Screened interaction of a 2D insulator in a supercell: the one-sheet model

A flat sheet with a single polarisable function across its thickness gives the small-q screened interaction in closed form. The interaction inside the sheet is W = 2π/[q(1 + r₀q)] for every cell height L if the Coulomb interaction is truncated. Without truncation, L enters the screening.

Model and conventions

- Gaussian form, charges in units of e. Formulas omit a factor e²; energies in the numbers include it.
- q is the in-plane wavevector and q = |q| > 0. The cell height is L, and G = 2πn/L with integer n.
- The sheet lies at z = 0 and is homogeneous and isotropic in the plane. Its static dipole per area is P = αE, with E the total in-plane field and α a length. It has no out-of-plane polarisability.
- r₀ = 2πα.

The induced sheet charge is −∇·P = −αq²φ, where φ is the total potential at z = 0. The irreducible response of the sheet is therefore the single number −αq². In plane waves along z it is the matrix χ⁰_GG′ = −αq²/L, with all elements equal.

Truncated interaction

The bare interaction (2π/q) exp(−q|z|) is kept for |z| < L/2 and set to zero beyond. Its Fourier transform over the cell is

v_G = (4π/q²_G) [1 − (−1)ⁿ exp(−qL/2)], with q²_G = q² + G².

Let x = qL/2 and measure v_G/L in units of 2π/q:

f_n = x [1 − (−1)ⁿ exp(−x)] / (x² + π²n²).

The sum of all f_n is the truncated interaction at z = 0 in these units, so Σ f_n = 1. The dielectric matrix ε = 1 − vχ⁰ becomes

ε_nm = δ_nm + r₀q f_n.

Its head is

ε_00 = 1 + r₀q f_0 = 1 + (4πα/L)[1 − exp(−qL/2)] → 1 + r₀q for q → 0.

The second term of ε_nm has rank one, so the inverse follows directly:

(ε⁻¹)_00 = 1 − r₀q f_0/(1 + r₀q).

This differs from 1/ε_00 at finite q, but both are 1 − r₀q to first order.

Two interactions have to be kept apart.

1. Between charges in the sheet, v = 2π/q and

W = 2π/[q(1 + r₀q)], W − v = −2πr₀/(1 + r₀q).

The difference tends to −2πr₀ and varies on the scale 1/r₀. L has dropped out.

2. The head of the matrix describes charges spread evenly over the cell height:

(W_00 − v_0)/L = −2πr₀ f_0²/(1 + r₀q).

It has the same limit. Since f_0² = 1 − qL/2 + …, its initial relative slope is −(r₀ + L/2), so the head varies faster than the interaction in the sheet.

Comparison with the general statement

Take any periodic insulating layer, isotropic in the plane, whose full density response obeys Lχ_00 = −αq² + o(q²). The truncated interaction is diagonal in plane waves, so W_00 = v_0 + v_0²χ_00. With v_0/L → 2π/q,

(W_00 − v_0)/L → (2π/q)²(−αq²) = −2πr₀.

The sheet has Lχ_00 = −αq²/(1 + r₀q) and meets this premise. In the general layer, α belongs to the full response χ, which includes local fields. In the sheet, the irreducible response gives the same α.

No truncation

Now all periodic sheets interact. For a wavevector q_z along the stack, the interaction within the sheets is

v = (2π/q) sinh(qL)/[cosh(qL) − cos(q_z L)], W = v/(1 + αq²v).

At q_z = 0, v = (2π/q) coth(qL/2), and for q → 0 the ratio v/W tends to

ε_par = 1 + 4πα/L.

The screening constant thus approaches 1 as 1/L. The level of a localised charge follows another power. Averaging W over q_z gives the interaction of charges in one sheet, screened by the whole stack:

W_L = (2π/q) / √[1 + 2r₀q coth(qL) + r₀²q²].

For L → ∞ this is the isolated-sheet W. The other sheets change the polarisation energy of a static point charge by

D(L) = ½ ∫ d²q/(2π)² (W_L − W)
= (1/2L) ∫₀^∞ dt { [1 + 2ρt coth t + ρ²t²]^(−1/2) − 1/(1 + ρt) }, ρ = r₀/L.

Because coth t > 1, D is negative: an empty level lies |D| too low and a filled one |D| too high. For L ≫ r₀ the bracket is −ρt(coth t − 1) to first order in ρ, and its integral is −π²ρ/12. Hence

D → −π²r₀/(24L²).

With full q_z integration the level converges as 1/L². With truncation, D = 0 for every L.

Numbers for a WSe₂-like sheet

The polarisability is an assumed α = 7 Å, so r₀ = 44.0 Å. The hexagonal in-plane cell takes the lattice constant of bulk 2H-WSe₂, 3.282 Å at 300 K (compiled value, arXiv:1605.07067). The results below belong to this model.

With truncation and L = 20 Å:

q (1/Å) | ε_00 | 1/(ε⁻¹)_00 | 1 + r₀q
0.002 | 1.087 | 1.087 | 1.088
0.02 | 1.797 | 1.737 | 1.880
0.2 | 4.803 | 1.635 | 9.796

The limit of W − v is −3980 eV Å². On a 12 × 12 grid that contains q = 0, the nearest other point has q = 4π/(√3 a N) = 0.184 Å⁻¹, with a the lattice constant and N the number of points per direction. There the W − v of the sheet has fallen to 0.110 of its limit, so the grid does not resolve the scale 1/r₀.

The q = 0 term therefore needs an average over its share of the zone. Replace that share by a disc of equal area, with radius Q = 2√(π/A)/N and cell area A = √3a²/2. With y = r₀Q, the average of W − v is −2πr₀ times

m = 2[y − ln(1 + y)]/y² = 0.287.

The disc contributes −0.850 eV to ∫ d²q/(2π)² (W − v). Using the limiting value over the whole disc would give −2.96 eV.

Without truncation:

L (Å) | ε_par | D (meV) | −π²r₀/(24L²) (meV)
20 | 5.40 | −58.2 | −651
100 | 1.88 | −10.6 | −26.0
500 | 1.18 | −0.821 | −1.04

The last two columns approach each other as L/r₀ grows, as the expansion in r₀/L requires.

The cell height L is varied without truncation at fixed α = 7 Å, and |D| from the full integral is plotted with its limiting form π²r₀/(24L²) on logarithmic axes. The full result lies below the limiting line and approaches it only for L well above r₀ = 44.0 Å. At smaller L it falls more slowly than 1/L².

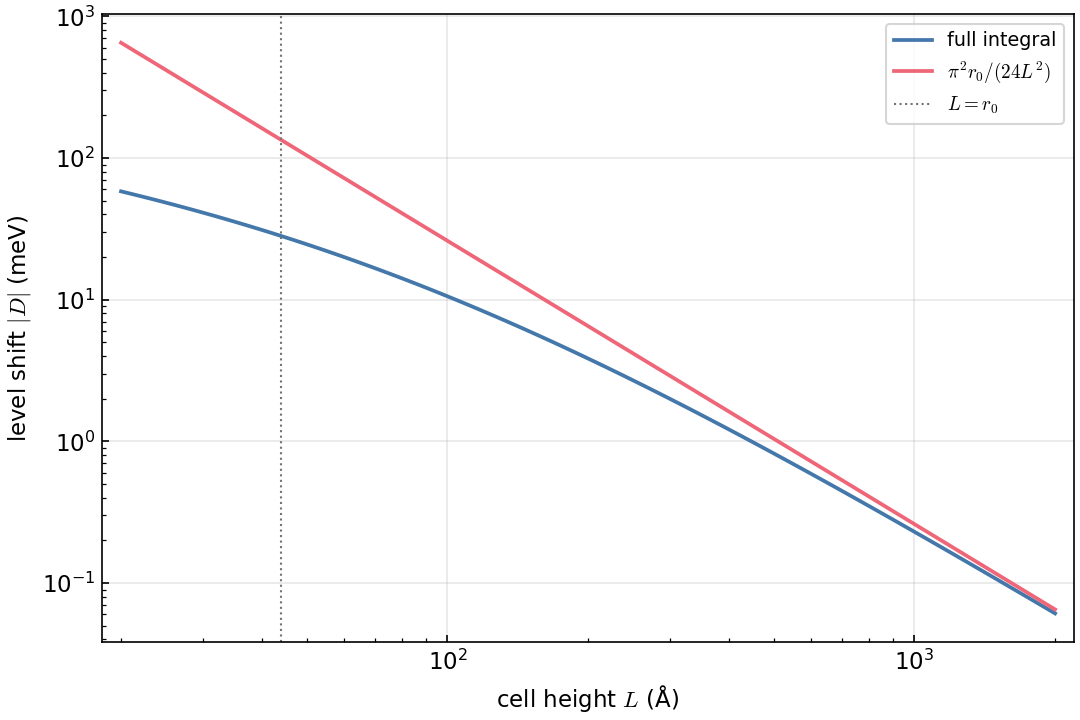

